# The semiclassical premise in the united-atom limit of a screened Coulomb potential

## The united-atom limit

Two point nuclei of charges $Z_1$ and $Z_2$ are held at a distance $r$, and their $Z_1+Z_2$ electrons are in the ground state. The electrons are non-relativistic and move in their mean electrostatic field, without exchange or correlation. Atomic densities are taken to be spherical. We use Hartree atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$, so that lengths are in Bohr radii $a_0$ and energies in hartrees $E_h$.

Let $E(Z)$ be the energy of a neutral atom, and let the pair potential $V(r)$ be the energy of the pair minus that of the two separate atoms. As $r\to0$ the electrons see a single nucleus of charge $Z_u=Z_1+Z_2$, so that

$$V(r)-\frac{Z_1Z_2}{r}\;\to\;-W,\qquad W=E(Z_1)+E(Z_2)-E(Z_u). \tag{1}$$

If the potential is represented in the screened form $V=(Z_1Z_2/r)\,\chi(r/a_{12})$ with $\chi(0)=1$, expansion at small $r$ fixes the initial slope of the screening function:

$$\kappa\equiv-\frac{\chi'(0)}{a_{12}}=\frac{W}{Z_1Z_2}. \tag{2}$$

A premise used in calculating $E(Z)$ therefore passes into the screening length $a_{12}$. The one examined here is the semiclassical premise: that electron states may be counted by phase-space volume everywhere in the atom, up to the nucleus.

## Where the premise enters

Let $s$ be the distance of an electron from the nucleus and $\phi(s)$ the total electrostatic potential. The mean-field energy is

$$E=S[\phi]-\frac{1}{8\pi}\int\left|\nabla\left(\phi-\frac{Z}{s}\right)\right|^2d^3s, \tag{3}$$

where $S[\phi]$ is the sum of the occupied levels of $p^2/2-\phi$. The second term removes the electron–electron repulsion, which $S$ counts twice. A variation of $\phi$ gives $\delta S=-\int\rho\,\delta\phi\,d^3s$, with $\rho$ the electron density. Hence (3) is stationary when Poisson's equation $\nabla^2(\phi-Z/s)=4\pi\rho$ holds.

The semiclassical premise replaces the sum over levels by an integral, with two states in each phase-space volume $(2\pi)^3$. Filling all states of negative energy, $p<(2\phi)^{1/2}$, gives

$$\rho=\frac{(2\phi)^{3/2}}{3\pi^2},\qquad S_{\rm sc}[\phi]=-\frac25\int\rho\,\phi\,d^3s. \tag{4}$$

Now write $\phi=Z\chi(x)/s$ with $x=s/a$, and choose

$$a=b\,Z^{-1/3},\qquad b=\left(\frac{9\pi^2}{128}\right)^{1/3}, \tag{5}$$

so that $b$ = 0.8853. This choice turns $4\pi s^2\rho\,ds$ into $Z\,x^{1/2}\chi^{3/2}dx$. After an integration by parts in the field term, (3) becomes

$$E=-\frac{Z^2}{a}\,I,\qquad I=\frac12P+\frac25Q,\qquad P=\int_0^\infty\chi'^2\,dx,\qquad Q=\int_0^\infty\frac{\chi^{5/2}}{x^{1/2}}\,dx .$$

The functional $I$ is convex, and its minimum satisfies the Thomas–Fermi equation

$$\chi''=\frac{\chi^{3/2}}{x^{1/2}},\qquad \chi(0)=1,\qquad\chi(\infty)=0. \tag{6}$$

The electron number is $Z\int_0^\infty x\chi''dx=Z$, so the atom is neutral. At large $x$ the solution approaches Sommerfeld's asymptote $144/x^3$, which itself satisfies the differential equation.

Put $\sigma=-\chi'(0)$. Multiplying (6) by $\chi$ and integrating gives $P+Q=\sigma$. Stationarity of $I$ under the rescaling $\chi(x)\to\chi(kx)$ gives $P/2=Q/5$. Thus $P=2\sigma/7$, $Q=5\sigma/7$ and $I=3\sigma/7$, and

$$E_{\rm TF}(Z)=-c\,Z^{7/3},\qquad c=\frac{3\sigma}{7b}. \tag{7}$$

The minimum principle also supplies a value of $\sigma$. For the trial function $\chi=[1+(kx)^\mu]^{-2}$ the integrals are Euler beta functions,

$$P=4\mu k\,\mathrm B\!\left(2-\frac1\mu,\,4+\frac1\mu\right),\qquad Q=\frac{1}{\mu\sqrt k}\,\mathrm B\!\left(\frac1{2\mu},\,5-\frac1{2\mu}\right).$$

The smallest $I$ occurs at $\mu$ = 0.928 and $k$ = 0.517. It gives the variational upper estimates $\sigma=7I/3$ = 1.588 and $c$ = 0.769, which are used in all numbers below.

Inserting (7) into (1) and (2) gives the Thomas–Fermi united-atom limit:

$$W_{\rm TF}=c\left[Z_u^{7/3}-Z_1^{7/3}-Z_2^{7/3}\right],\qquad \kappa_{\rm TF}=\frac{W_{\rm TF}}{Z_1Z_2},\qquad a_{12}=\frac{\sigma}{\kappa_{\rm TF}}. \tag{8}$$

For $Z_1/Z_2\to0$ the slope tends to $\tfrac73cZ_2^{1/3}=\sigma Z_2^{1/3}/b$, and $a_{12}$ reduces to the atomic length (5).

## Where the premise is violated

Counting by phase-space volume requires the local reduced wavelength $\lambda=(2\phi)^{-1/2}$ to vary slowly, $|d\lambda/ds|\ll1$. At fixed $x$ the potential scales as $Z^{4/3}$ and the distance as $Z^{-1/3}$. Therefore $d\lambda/ds$ scales as $Z^{-1/3}$, and the condition is met in the body of a heavy atom. It is violated at the two ends.

Far out, the asymptote $144/x^3$ gives $\phi=81\pi^2/(8s^4)$ and $d\lambda/ds=4s/(9\pi)$. Neither expression contains $Z$, so the energy of the region in which this derivative exceeds unity does not grow with $Z$.

Near the nucleus $\phi\simeq Z/s$, and

$$\frac{d\lambda}{ds}=\frac{1}{\sqrt{8Zs}},$$

which is of order unity at $s\sim1/Z$. With this potential, (4) places $2^{9/2}/(9\pi)$ = 0.80 electrons inside $s=1/Z$, whatever the value of $Z$. Each has an energy of order $Z^2$. The inner region thus gives a correction of order $Z^2$, smaller than (7) by one power of $Z^{1/3}$.

## The first correction

Treat the difference between $S$ and $S_{\rm sc}$ as a perturbation of (3). Because (3) is stationary, the readjustment of $\phi$ affects the energy in second order. The first-order change is

$$\delta E=S[\phi_{\rm TF}]-S_{\rm sc}[\phi_{\rm TF}],$$

with both terms evaluated in the Thomas–Fermi potential and for the same number of electrons.

For $s\ll a$ this potential is $Z/s-Z\sigma/a$, a Coulomb potential plus a constant. A shell of principal quantum number $n$ has a radius of order $n^2/Z$ and lies in this region if $n\ll Z^{1/3}$. We therefore take $Z$ large, choose an integer $K$ with $1\ll K\ll Z^{1/3}$, and treat the lowest $K$ shells quantum mechanically. The remaining electrons keep their semiclassical description. The constant in the potential shifts every level by the same amount, so it cancels between two sums that contain equally many electrons.

**Quantum sum.** Shell $n$ holds $2n^2$ electrons of energy $-Z^2/(2n^2)$ and contributes $-Z^2$. The first $K$ shells give

$$N_K=\frac{2}{3}\left(K+\tfrac12\right)(K+1)\,K,\qquad S=-KZ^2 .$$

**Semiclassical sum.** Write the energy as $-Z^2/(2\nu^2)$ with continuous $\nu$. The number of states below this energy is

$$N(\nu)=\frac{4}{3\pi}\int_0^{2\nu^2/Z}\left(\frac{2Z}{s}-\frac{Z^2}{\nu^2}\right)^{3/2}s^2\,ds=\frac23\,\nu^3,$$

where the substitution $s=2\nu^2y/Z$ reduces the integral to $\mathrm B(3/2,5/2)=\pi/16$. Since $dN=2\nu^2d\nu$, the energy of the states filled up to $\nu_K$ is

$$S_{\rm sc}=-\int_0^{\nu_K}\frac{Z^2}{2\nu^2}\,2\nu^2\,d\nu=-Z^2\nu_K .$$

**Difference.** Equal electron numbers require $N(\nu_K)=N_K$. With $m=K+\tfrac12$ this reads $\nu_K^3=K(K+\tfrac12)(K+1)=m^3-m/4$, and so

$$\delta E=Z^2(\nu_K-K)=Z^2\left[\frac12-\frac{1}{12m}+O(m^{-3})\right]. \tag{9}$$

The coefficient $\nu_K-K$ is 0.442 for $K=1$, 0.466 for $K=2$ and 0.476 for $K=3$. It tends to $1/2$, so the arbitrary boundary between the two groups of electrons drops out. The first shell supplies 88% of the limit. At the upper end of the allowed range, $K\sim Z^{1/3}$, the term $Z^2/(12m)$ is of order $Z^{5/3}$. Keeping terms through order $Z^2$, we obtain

$$E(Z)=-c\,Z^{7/3}+\tfrac12Z^2 . \tag{10}$$

The second term is the Scott correction. It is positive: the phase-space integral binds the innermost electrons too strongly.

In (1) the new term contributes $\tfrac12(Z_1^2+Z_2^2-Z_u^2)=-Z_1Z_2$. With the units restored,

$$\boxed{\,W=W_{\rm TF}-Z_1Z_2\,E_h,\qquad \kappa=\kappa_{\rm TF}-\frac{1}{a_0}\,} \tag{11}$$

The initial slope is lowered by one inverse Bohr radius, independently of both nuclear charges. The relative correction is $1/(\kappa_{\rm TF}a_0)$, which falls as $Z_u^{-1/3}$ at a fixed ratio of the charges.

The same shift appears in the potential that the inner electrons produce at the nucleus, whose magnitude is $\int(\rho/s)\,d^3s$. A hydrogenic state has $\langle1/s\rangle=Z/n^2$, so $K$ shells give $2ZK$. The semiclassical density of the same electrons gives $2Z\nu_K$. The quantum value is smaller by $2Z(\nu_K-K)\to Z$. The constant in $\phi$ therefore changes from $-Z\sigma/a$ to $-Z(\sigma/a-1)$, which is (11) for a small charge approaching the atom.

## The range of separations

Equation (11) corrects the limit $r\to0$. The separations to which it applies follow from the next term of $V(r)$. Place the origin at the centre of nuclear charge, so that the nuclei lie at distances $d_1=Z_2r/Z_u$ and $d_2=Z_1r/Z_u$ from it. The perturbation of the united atom then has no dipole part.

In first order, the electronic energy changes by the work needed to move the nuclei to these positions in the fixed potential $\phi_e$ of the united atom's electrons. For a spherical density that is finite at the origin, Poisson's equation gives $\phi_e(d)-\phi_e(0)=\tfrac{2\pi}{3}\rho(0)\,d^2$ at small $d$. The work is

$$\frac{2\pi}{3}\,\rho(0)\left(Z_1d_1^2+Z_2d_2^2\right)=\frac{2\pi}{3}\,\rho(0)\,\frac{Z_1Z_2}{Z_u}\,r^2 .$$

The semiclassical density (4) diverges at the nucleus, but the quantum density is finite. To leading order in $Z_u$ it is the sum over the hydrogenic states of zero angular momentum,

$$\rho(0)=\sum_{n=1}^\infty\frac{2Z_u^3}{\pi n^3}=\frac{2\zeta(3)}{\pi}Z_u^3,$$

with $\zeta$ the Riemann zeta function. In atomic units the potential becomes

$$V(r)=Z_1Z_2\left[\frac1r-\kappa_{\rm TF}+1+\left(\frac{r}{r_*}\right)^2+\dots\right],\qquad r_*=\frac{1}{Z_u}\sqrt{\frac{3}{4\zeta(3)}} . \tag{12}$$

The quadratic term equals the Scott term at $r=r_*$, which is 0.79 times the radius $1/Z_u$ of the innermost shell of the united atom. The two-term form $V=Z_1Z_2/r-W$ thus resolves the correction for $r\ll r_*$. Likewise, the corrected length $a_{12}=\sigma/\kappa$ specifies the slope of the screening function at the origin and makes no statement about its shape at $r\sim a_{12}$.

## Boron implanted into silicon

Take a boron projectile, $Z_1$ = 5, and a silicon atom, $Z_2$ = 14, as an isolated neutral pair with $Z_u$ = 19. The numbers are those of the large-$Z$ expansion (10), cut off after its second term and evaluated at these charges.

| Quantity | Thomas–Fermi, Eq. (8) | Corrected, Eq. (11) |
|---|---|---|
| $W$ in $E_h$ | 345 | 275 |
| $W$ in keV | 9.38 | 7.47 |
| $\kappa$ in $1/a_0$ | 4.92 | 3.92 |
| $a_{12}=\sigma/\kappa$ in pm | 17.1 | 21.4 |

Dropping the semiclassical premise raises the short-range potential by 1.90 keV. It lowers $W$ and $\kappa$ by 20.3% and lengthens the screening length by 25.5%. If the first shell alone is treated quantum mechanically in each of the three atoms, the coefficient $1/2$ is replaced by 0.442, and the reduction of $W$ is 18.0%.

The slope (2) also provides a test of the Firsov and Lindhard lengths, which are defined by

$$a_F=b\left(Z_1^{1/2}+Z_2^{1/2}\right)^{-2/3},\qquad a_L=b\left(Z_1^{2/3}+Z_2^{2/3}\right)^{-1/2}.$$

Used with the Thomas–Fermi function, they give $\sigma/a_F$ = 5.91 $a_0^{-1}$ and $\sigma/a_L$ = 5.30 $a_0^{-1}$ for this pair. Both exceed $\kappa_{\rm TF}$, so the correction moves the united-atom slope further from both. The correction of $1/a_0$ is larger than the difference between them, 0.61 $a_0^{-1}$.

The atomic number $Z_2$ is varied in the figure, which shows the four initial slopes with $Z_1$ = 5 held fixed. All four rise with $Z_2$, and the Firsov and Lindhard values lie above $\kappa_{\rm TF}$ over the whole range shown. The corrected slope runs a constant $1/a_0$ below $\kappa_{\rm TF}$, so the relative correction is largest for the lightest pairs.

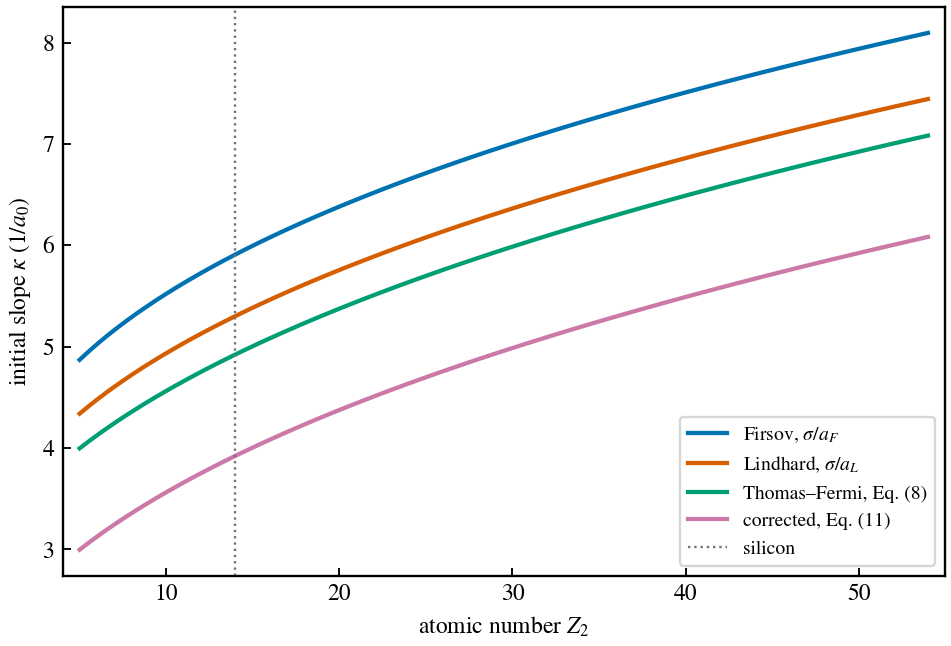

To find the effect on a collision, let the nuclei move classically on the ground-state potential. A boron atom of mass $M_1$ = 11 amu and energy $E_{\rm lab}$ = 200 keV strikes head-on a free silicon atom of mass $M_2$ = 28 amu at rest. The centre-of-mass energy is $E_{\rm cm}=E_{\rm lab}M_2/(M_1+M_2)$ = 144 keV, and the two-term potential gives the turning point

$$r_0=\frac{Z_1Z_2}{E_{\rm cm}+W}. \tag{13}$$

With the corrected $W$, $r_0$ = 0.667 pm, compared with $r_*$ = 2.20 pm. At this distance the quadratic term of (12) is 9.2% of the Scott term. Replacing $W_{\rm TF}$ by $W$ in (13) moves the turning point outward by the fraction $Z_1Z_2/(E_{\rm cm}+W)$, or 1.26%. This is smaller than the relative change in the screening length because $E_{\rm cm}$ is much larger than $W$.

Equation (13) gives $r_0=r_*$ at a beam energy of 53 keV, and a larger $r_0$ at lower energies. The premise $r_0\ll r_*$ therefore confines the corrected two-term potential to close collisions of boron with energies well above this value.